# Cleavage and the Griffith criterion: margin comments on a two-function flake

**On the factor 2 in $G=2\gamma$.** Let $\Pi$ be the elastic energy plus the potential energy of the loads. The energy release rate $G=-d\Pi/dA$ refers to the area $A$ of the crack plane, while $\gamma$ is the energy per area of one face. Advance by $dA$ creates two faces and costs $2\gamma\,dA$. If both faces have the same $\gamma$ and nothing is dissipated, balance requires $G=2\gamma$.

**On the modulus $E'$.** Let $x$ run along the flake and $z$ across its width, with no stress through the thickness. If the width is free of stress, $\sigma_x=E\varepsilon_x$ and $E'=E$. If $\varepsilon_z=0$, then $\sigma_z=\nu\sigma_x$, so $\varepsilon_x=(1-\nu^2)\sigma_x/E$ and $E'=E/(1-\nu^2)$.

**On what the wedge bends.** Take a model semiconductor flake, elastically isotropic, of width $w$ and thickness $t$. A frictionless wedge lifts it by $h$ from a rigid block, at distance $L$ from the crack front. Slopes are small, only bending stores energy, and the flake is clamped at the front: $y(0)=y'(0)=0$. With $I=wt^3/12$,

$$U=\tfrac12E'I\int_0^L y''^2\,dx .$$

Two basis functions, $x^2$ and $x^3$, with $y(L)=h$ leave one free number $b$:

$$y=h\left[(1-b)\frac{x^2}{L^2}+b\frac{x^3}{L^3}\right],\qquad U=\frac{2E'Ih^2}{L^3}(1+b+b^2).$$

The minimum lies at $b=-1/2$ and gives

$$U=\frac{E'wt^3h^2}{8L^3}.$$

With $x^2$ alone ($b=0$), $U$ and the inferred $\gamma$ would be too large by the factor $4/3$.

**On why two functions suffice.** Add any smooth $u$ with $u(0)=u'(0)=u(L)=0$. Integrating by parts,

$$\int_0^L y''u''\,dx=[y''u']_0^L-[y'''u]_0^L=0,$$

because $y''(L)=0$ and $y'''$ is constant. The addition therefore raises $U$ by $\tfrac12E'I\int_0^L u''^2dx\ge0$. The two-function minimum is the exact minimum of this beam model.

**On the Obreimoff wedge.** A stationary wedge does no work, so the energy to be minimised is $U(L)+2\gamma wL$. Setting its derivative to zero gives

$$\gamma=\frac{3E't^3h^2}{16L^4}.$$

The second derivative, $3E'wt^3h^2/(2L^5)$, is positive: the crack arrests stably.

**On the double cantilever.** Now two arms, each of thickness $t$, are pulled apart by constant forces $F$. From $U=\tfrac12kh^2$, each arm has stiffness $k=E'wt^3/(4L^3)$. Elastic energy and load potential together are

$$\Pi=2\left(\frac{F^2}{2k}-\frac{F^2}{k}\right)=-\frac{4F^2L^3}{E'wt^3}.$$

Balance with $2\gamma wL$ gives

$$\gamma=\frac{6F^2L^2}{E'w^2t^3}.$$

Inserting $F=kh$ gives twice the wedge expression, since two arms are bent by $h$ instead of one. The total energy now has a maximum in $L$, so balance under constant force is unstable.

**On the comparison with Griffith's crack.** Take a large isotropic plate under remote tension $\sigma$, normal to a through crack of length $2c$. Linear elasticity gives the opening $4\sigma\sqrt{c^2-x^2}/E'$, with $x$ measured from the crack centre. Reducing the traction on the crack plane linearly from $\sigma$ to zero releases, per unit plate thickness,

$$\frac{\sigma}{2}\int_{-c}^{c}\frac{4\sigma}{E'}\sqrt{c^2-x^2}\,dx=\frac{\pi\sigma^2c^2}{E'} .$$

The two faces cost $4\gamma c$. Equating the derivatives with respect to $c$,

$$\sigma_f=\sqrt{\frac{2E'\gamma}{\pi c}},\qquad K_{Ic}=\sigma_f\sqrt{\pi c}=\sqrt{2\gamma E'} .$$

Flake and plate obey the same $G=2\gamma$; their different geometries enter through $\Pi$.

**On vacuum and air.** Let the faces be bare in vacuum, with energy $\gamma_v$. In air, let each face have $N_s$ independent sites per area, each empty or holding one molecule, in equilibrium with the gas up to the crack front. Gas pressure is equal on both sides of the flake, and $E'$ is unchanged. If $z$ is the statistical weight of a filled site relative to an empty one, the occupancy is $\theta=z/(1+z)$ and the grand potential per site is $-k_BT\ln(1+z)$. Hence

$$\gamma_a=\gamma_v+N_sk_BT\ln(1-\theta),\qquad L_a=L_v\left(\frac{\gamma_v}{\gamma_a}\right)^{1/4}.$$

**On the numbers.** The flake has $t=$ 0.05 mm, $w=$ 1 mm, $h=$ 0.1 mm, a stress-free width and an assumed $E=$ 100 GPa. A made-up vacuum reading is $L_v=$ 3 mm. For air at 300 K, assume $N_s=$ 5 nm⁻² and $\theta=$ 0.9. The last two rows apply to a thin plate of the same model solid with $c=$ 1000 nm.

| Quantity | Vacuum | Air |
|---|---:|---:|
| $L$ (mm) | 3 | 3.14 |
| $\gamma$ (J/m²) | 0.289 | 0.242 |
| $K_{Ic}$ (MPa m$^{1/2}$) | 0.241 | 0.220 |
| $\sigma_f$ (MPa) | 136 | 124 |

Two such arms in vacuum balance at $L_v$ under $F=$ 8.18 mN. In this model, adsorption lowers $\gamma$, lengthens the arrested crack and lowers the fracture stress.

The wedged flake has a minimum of total energy at $L_v$, whereas the two arms under constant force have a maximum there. The curves show $U+2\gamma_vwL$ for the wedge at $h=$ 0.1 mm and $\Pi+2\gamma_vwL$ for the arms at $F=$ 8.18 mN, both in vacuum with $E$, $w$ and $t$ as above. A small change of $L$ in either direction thus raises the energy in the first case and lowers it in the second.

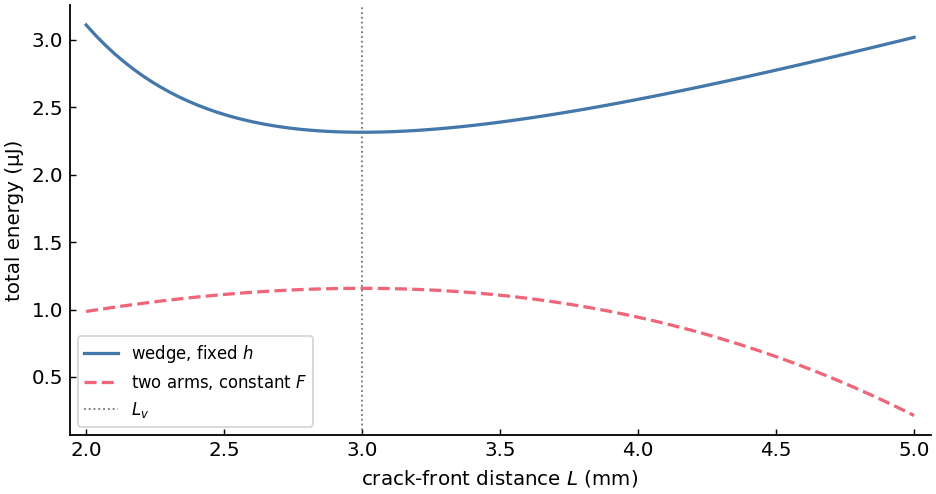

